The relaxation time $\tau$ of a pure metal can be sought in the magnetic fields at which its microwave surface impedance $Z$ equals $Z_1$, the value it would have if no electron returned to the skin layer. Take a spherical Fermi surface with one mass, a steady field parallel to the surface and a skin layer much thinner than the orbits, and leave out surface collisions. The frequency $\omega$ is fixed; the field sets the cyclotron frequency $\omega_c$, and $x=\omega/\omega_c$.

Suppose that each return adds the same response as the present passage, apart from damping and phase. The returns then form a geometric series, and $|Z/Z_1|^3=|1-s\,e^{2\pi i x}|$, where $s=e^{-2\pi x/(\omega\tau)}$ is the fraction of electrons that survive one orbit without a collision. Setting the modulus to one leaves

$$2\cos 2\pi x=s .$$

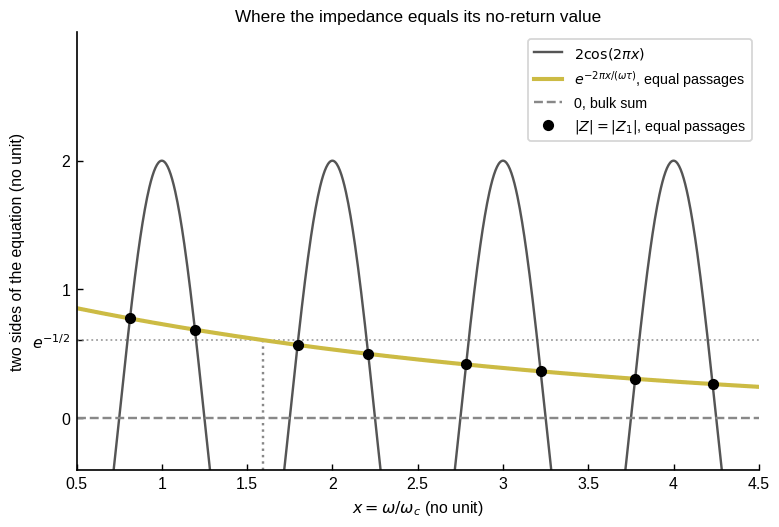

The left side contains no $\tau$. Each measured crossing $x$ therefore supplies its own height on the grey curve, and the black points together trace out the yellow decay. Where that decay reaches $e^{-1/2}$, the exponent $2\pi x/(\omega\tau)$ is one half, so $\omega\tau=4\pi x$. Follow the dotted vertical down to the axis and multiply by $4\pi$: the result is close to 20.

The steep grey flanks set the price. Their slope at the first pair of points is about 12, so an error of 0.01 in $x$ moves the inferred $s$ by about 0.12.

The method also rests on how passages are counted. Summing the bulk orbits directly gives each return twice the weight of the present passage, which is sampled while still incomplete. The condition becomes $2\cos 2\pi x=0$, and the crossings move to the dashed line, where they stay for every $\tau$. The displacement of the black points from those zeros thus measures $\tau$ only if equal weighting holds; in the bulk sum, the relaxation time must be sought elsewhere, for instance in the depth of the resonance.